# Pendellösung length and thickness fringes in symmetric Laue geometry

**Student:** A thicker crystal holds more atoms that scatter. Why should the diffracted beam not simply grow with thickness?

**Lecturer:** Because the diffracted wave meets the same planes at the same Bragg angle, so they scatter it back into the forward direction. We shall derive that the diffracted intensity, relative to the incident one, is

$$I_h(t)=\sin^2\frac{\pi t}{\Lambda},\qquad \Lambda=\frac{\pi V\cos\theta_B}{r_e\lambda |C||F_h|}.$$

Here $t$ is the thickness, $V$ the volume of the unit cell, $\theta_B$ the Bragg angle, $\lambda$ the vacuum wavelength, $F_h$ the structure factor, $C$ a polarisation factor and $r_e=e^2/(4\pi\varepsilon_0 m c^2)$ the classical electron radius.

**Student:** Then I want the premises first.

**Lecturer:** There are five.

1. The incident wave is plane and monochromatic. Fields vary as $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$, and $K=\omega/c=2\pi/\lambda$.
2. The crystal is perfectly periodic. Its electrons respond as free ones, and for now it absorbs nothing.
3. Two waves are kept in the crystal: a forward wave $\mathbf k_0$ and a diffracted wave $\mathbf k_h=\mathbf k_0+\mathbf h$, where $|\mathbf h|=h=2\pi/d$ and $d$ is the plane spacing.
4. The entrance face is the plane $z=0$, with $z$ pointing into the crystal. The vector $\mathbf h$ lies in this face, along $x$. This is the symmetric Laue case. The incident wave vector lies in the $xz$ plane and fulfils the Bragg condition $K\sin\theta_B=h/2$.
5. The susceptibility $\chi$ is small. We keep its first order in the wave vectors and its zeroth order in the amplitudes, and we drop waves thrown back from the faces.

## From electrons to a susceptibility

**Student:** Where does $r_e$ come from?

**Lecturer:** From the motion of one electron. The equation $m\ddot{\mathbf s}=-e\mathbf E$ gives the displacement $\mathbf s=e\mathbf E/(m\omega^2)$. With electron density $n(\mathbf r)$ the polarisation is $\mathbf P=-ne\,\mathbf s=\varepsilon_0\chi\mathbf E$, hence

$$\chi(\mathbf r)=-\frac{e^2 n(\mathbf r)}{\varepsilon_0 m\omega^2}=-\frac{r_e\lambda^2}{\pi}\,n(\mathbf r),$$

where $\omega=2\pi c/\lambda$ was inserted. Define $F_h=\int_{\rm cell} n\,e^{-i\mathbf h\cdot\mathbf r}\,d^3r$. Then $n=V^{-1}\sum_h F_h e^{i\mathbf h\cdot\mathbf r}$, and the Fourier coefficients of $\chi$ are

$$\chi_h=-\frac{r_e\lambda^2}{\pi V}F_h. \tag{1}$$

Since $n$ is real, $\chi_{-h}=\chi_h^*$.

## Two coupled waves

**Student:** You could now write down a scalar wave equation, but light is a vector field. Where does the polarisation enter?

**Lecturer:** Through Maxwell's equations, which give $\nabla\times\nabla\times\mathbf E=K^2\mathbf D/\varepsilon_0$. To first order in $\chi$, $\mathbf E=(1-\chi)\mathbf D/\varepsilon_0$. With $\nabla\cdot\mathbf D=0$ we get

$$-\nabla^2\mathbf D-K^2\mathbf D=\nabla\times\nabla\times(\chi\mathbf D).$$

Insert $\mathbf D=\mathbf D_0e^{i\mathbf k_0\cdot\mathbf r}+\mathbf D_he^{i\mathbf k_h\cdot\mathbf r}$ and collect the terms with equal exponentials. For a plane wave with amplitude $\mathbf A$, the double curl gives

$$-\mathbf k\times(\mathbf k\times\mathbf A)=k^2\mathbf A_\perp,$$

where $\mathbf A_\perp$ is the part of $\mathbf A$ normal to $\mathbf k$. So each wave receives the part of the other that is normal to its own direction.

If $\mathbf D$ is normal to the scattering plane ($\sigma$ polarisation), this part is the whole amplitude, and $C=1$. If $\mathbf D$ lies in the scattering plane ($\pi$ polarisation), the two polarisation vectors enclose the angle $2\theta_B$, and $C=\cos2\theta_B$. On the right-hand side $k^2$ may be replaced by $K^2$, because the difference is of second order in $\chi$. The scalar amplitudes then obey

$$\begin{aligned}(k_0^2-K^2)D_0&=K^2(\chi_0D_0+C\chi_{-h}D_h),\\(k_h^2-K^2)D_h&=K^2(C\chi_hD_0+\chi_0D_h).\end{aligned}\tag{2}$$

## Two wave fields

**Student:** That is two equations with two unknown wave vectors. What fixes them?

**Lecturer:** The entrance face. The tangential component of the wave vector is continuous there. Let the incident wave have $x$ component $-K\sin\theta_B=-h/2$. Then $k_{0x}=-h/2$ and $k_{hx}=+h/2$. Since $\mathbf h$ has no $z$ component, both waves share one normal component $q$. Therefore

$$k_0^2-K^2=k_h^2-K^2=q^2+\frac{h^2}{4}-K^2=q^2-K^2\cos^2\theta_B.$$

Equation (2) has become an eigenvalue problem:

$$\frac{q^2-K^2\cos^2\theta_B}{K^2}\begin{pmatrix}D_0\\D_h\end{pmatrix}=\begin{pmatrix}\chi_0&C\chi_h^*\\C\chi_h&\chi_0\end{pmatrix}\begin{pmatrix}D_0\\D_h\end{pmatrix}.$$

The eigenvalues are $\chi_0\pm|C\chi_h|$. The second row then gives

$$\frac{D_h}{D_0}=\pm s,\qquad s=\frac{C\chi_h}{|C\chi_h|},\qquad |s|=1.$$

Each eigenvector is one wave field: a forward and a diffracted wave of equal strength that travel with a common $q$. Expanding the square root to first order in $\chi$ gives

$$q_\pm=K\cos\theta_B+\frac{K(\chi_0\pm|C\chi_h|)}{2\cos\theta_B}.$$

**Student:** Refraction changes the wavelength inside. Shouldn't $\chi_0$ affect the beat?

**Lecturer:** It shifts $q_+$ and $q_-$ equally, so it cancels in their difference:

$$q_+-q_-=\frac{K|C\chi_h|}{\cos\theta_B}.$$

The two fields come back into step after a depth $\Lambda=2\pi/(q_+-q_-)$. With $K=2\pi/\lambda$ and equation (1),

$$\Lambda=\frac{\lambda\cos\theta_B}{|C\chi_h|}=\frac{\pi V\cos\theta_B}{r_e\lambda|C||F_h|}. \tag{3}$$

This is the Pendellösung length.

## Diffracted intensity

**Student:** A beat needs both fields to be present. Who says that they are excited equally?

**Lecturer:** The boundary condition. At $z=0$ there is an incident wave, whose amplitude we set to 1, and no diffracted wave yet. Let the fields have forward amplitudes $A_+$ and $A_-$. Then $A_++A_-=1$ and $s(A_+-A_-)=0$, so $A_+=A_-=\tfrac12$. At depth $z$ the diffracted amplitude is

$$D_h(z)=\frac s2\left(e^{iq_+z}-e^{iq_-z}\right)=i\,s\,e^{i(q_++q_-)z/2}\sin\frac{(q_+-q_-)z}{2}.$$

The squared modulus at $z=t$ is

$$I_h(t)=\sin^2\frac{\pi t}{\Lambda}. \tag{4}$$

The same sum with a plus sign gives the forward intensity $I_0=\cos^2(\pi t/\Lambda)$. Both beams make the same angle with the normal, and $I_0+I_h=1$, so the energy flux through each depth is conserved.

**Student:** But $\sin(\pi t/\Lambda)$ repeats after $2\Lambda$. Isn't the fringe period twice what you claim?

**Lecturer:** After $\Lambda$ the sine has changed its sign, and its square is the same again. The intensity is zero at $t=m\Lambda$ and one at $t=(m+\tfrac12)\Lambda$, with $m=0,1,2,\dots$ Neighbouring dark fringes therefore differ in thickness by $\Lambda$, and so do neighbouring bright ones.

## Weak absorption

**Student:** You assumed a crystal that absorbs nothing. What may "weakly absorbing" mean?

**Lecturer:** Let $\chi$ have an imaginary part $\chi''(\mathbf r)\ge0$, and put the origin at an inversion centre, so that $\chi_{-h}=\chi_h$. The eigenvalues are then $\chi_0\pm C\chi_h$ with $D_h/D_0=\pm1$, and the calculation above runs through with complex $q_\pm$. Write

$$\frac{KC\chi_h}{2\cos\theta_B}=a+ib,\qquad \mu=K\chi_0'',$$

where $a$ and $b$ are real and $\mu$ is the ordinary absorption coefficient for intensity. Then

$$I_h=e^{-\mu t/\cos\theta_B}\,|\sin(a+ib)t|^2=e^{-\mu t/\cos\theta_B}\left[\sin^2 at+\sinh^2 bt\right].$$

Here $|a|=\pi/\Lambda$ if the real part of $\chi_h$ is used in $\Lambda$. A Fourier coefficient of a non-negative function cannot exceed its mean in modulus, so $|\chi''_h|\le\chi''_0$ and $|b|t\le\mu t/(2\cos\theta_B)$. Hence the one condition $\mu t/\cos\theta_B\ll1$ brings the exponential close to one and the $\sinh^2$ term close to zero, and equation (4) returns.

## Fringes on a taper

**Student:** Your slab has parallel faces. A tapered edge doesn't.

**Lecturer:** The entrance face and the incident wave have fixed the fields inside. With back-reflected waves dropped, an inclined exit face merely selects the depth at which they leave. Let the thickness grow along $y$, normal to the scattering plane, as $t=\gamma y$. The diffracted beam then leaves the exit face with intensity $I_h(\gamma y)$. We take the topograph to be a record of this intensity at the exit face, with the forward beam kept off the detector. The diffracted wave vector in the crystal has no $y$ component, so $y$ carries over to the topograph without a projection factor. The fringes run parallel to the edge, with spacing $\Lambda/\gamma$.

**Student:** And if the source is unpolarised? Equation (3) gives two lengths.

**Lecturer:** Yes: $\Lambda_\sigma$ with $C=1$, and $\Lambda_\pi=\Lambda_\sigma/|\cos2\theta_B|$. The two polarisations carry half the intensity each and do not interfere, so their intensities add:

$$I_h=\frac12\left[\sin^2\frac{\pi t}{\Lambda_\sigma}+\sin^2\frac{\pi t}{\Lambda_\pi}\right]=\frac12\left[1-\cos\frac{2\pi t}{\bar\Lambda}\,\cos\left(\frac{\pi t}{\Lambda_\sigma}-\frac{\pi t}{\Lambda_\pi}\right)\right],$$

$$\frac{2}{\bar\Lambda}=\frac1{\Lambda_\sigma}+\frac1{\Lambda_\pi}.$$

The first cosine makes fringes of period $\bar\Lambda$. The second modulates their contrast, which first vanishes when its argument has the modulus $\pi/2$:

$$t_f=\frac{\Lambda_\sigma}{2(1-|\cos2\theta_B|)}. \tag{5}$$

## Numerical illustration: 400 reflection at a tapered wafer edge

**Student:** Put numbers in for a Czochralski wafer and Mo K-alpha radiation.

**Lecturer:** We take a model wafer: a perfect, non-absorbing crystal of diamond structure with surface normal [001]. The (400) planes stand perpendicular to the entrance face, as premise 4 demands. The assumed parameters are a cubic lattice parameter $a_c$ of 0.54 nm, an atomic scattering factor $f$ of 7.5 for this reflection, and a single wavelength of 0.071 nm in the role of the Mo K-alpha line. The radiation is unpolarised. The thickness rises linearly along [010] from zero to 300 µm over a width of 3 mm.

**Student:** Does every atom in the cell scatter in phase?

**Lecturer:** For 400 the phase of an atom at fractional coordinate $x_j$ is $-8\pi x_j$. The eight atoms have $x_j=0,\tfrac14,\tfrac12,\tfrac34$, each value twice. All phases are multiples of $2\pi$, so $F_{400}=8f$, which is 60. The cell volume is $V=a_c^3$, and the plane spacing is $d=a_c/4$. The Bragg condition gives

$$\sin\theta_B=\frac{\lambda}{2d}=\frac{2\lambda}{a_c},$$

which is 0.263. Hence $\cos\theta_B$ is 0.965 and $\cos2\theta_B=1-2\sin^2\theta_B$ is 0.862. The results for this model are:

| Quantity | Value |
|---|---|
| $\Lambda_\sigma$, equation (3) with $C=1$ | 39.8 µm |
| $\Lambda_\pi=\Lambda_\sigma/\lvert\cos2\theta_B\rvert$ | 46.1 µm |
| Fringe period in thickness, $\bar\Lambda$ | 42.7 µm |
| Fringe spacing on the topograph, $\bar\Lambda/\gamma$ | 0.427 mm |
| Thickness of first vanishing contrast, $t_f$ | 144 µm |
| Its distance from the thin end, $t_f/\gamma$ | 1.44 mm |

**Student:** So if the fringes fade partway up the taper, I can't conclude that the crystal is imperfect there?

**Lecturer:** Not from the fading alone. In this model $t_f$ is smaller than the full thickness, so the contrast vanishes within the taper although the crystal is perfect. With $\sigma$-polarised radiation the same taper would show the fringes of equation (4), with thickness period $\Lambda_\sigma$ and full contrast throughout.

The diffracted intensity $I_h$ for unpolarised radiation is plotted against the thickness $t$ over the thinner part of the taper, with $\lambda$ fixed at 0.071 nm, $a_c$ at 0.54 nm and $f$ at 7.5. The fringes start with nearly full contrast and shrink towards the mean value $\tfrac12$ at the marked thickness $t_f$. Beyond it they begin to grow again, although nothing in the crystal has changed.

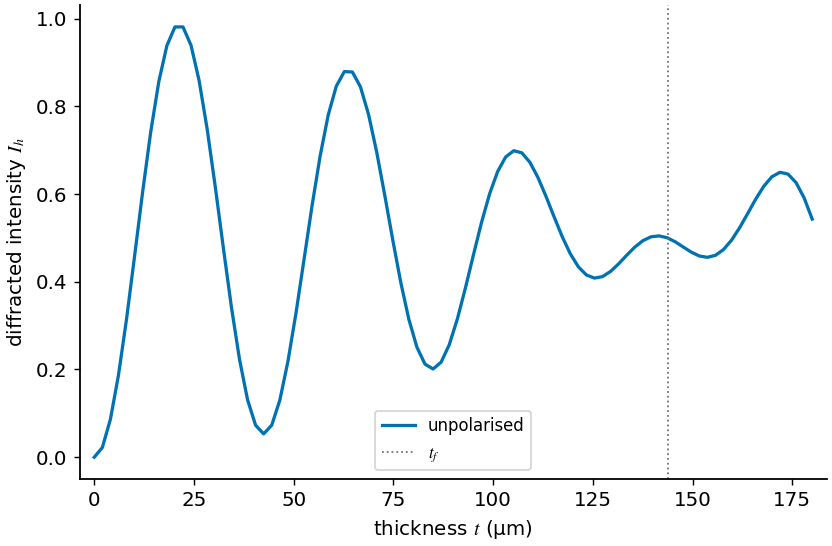

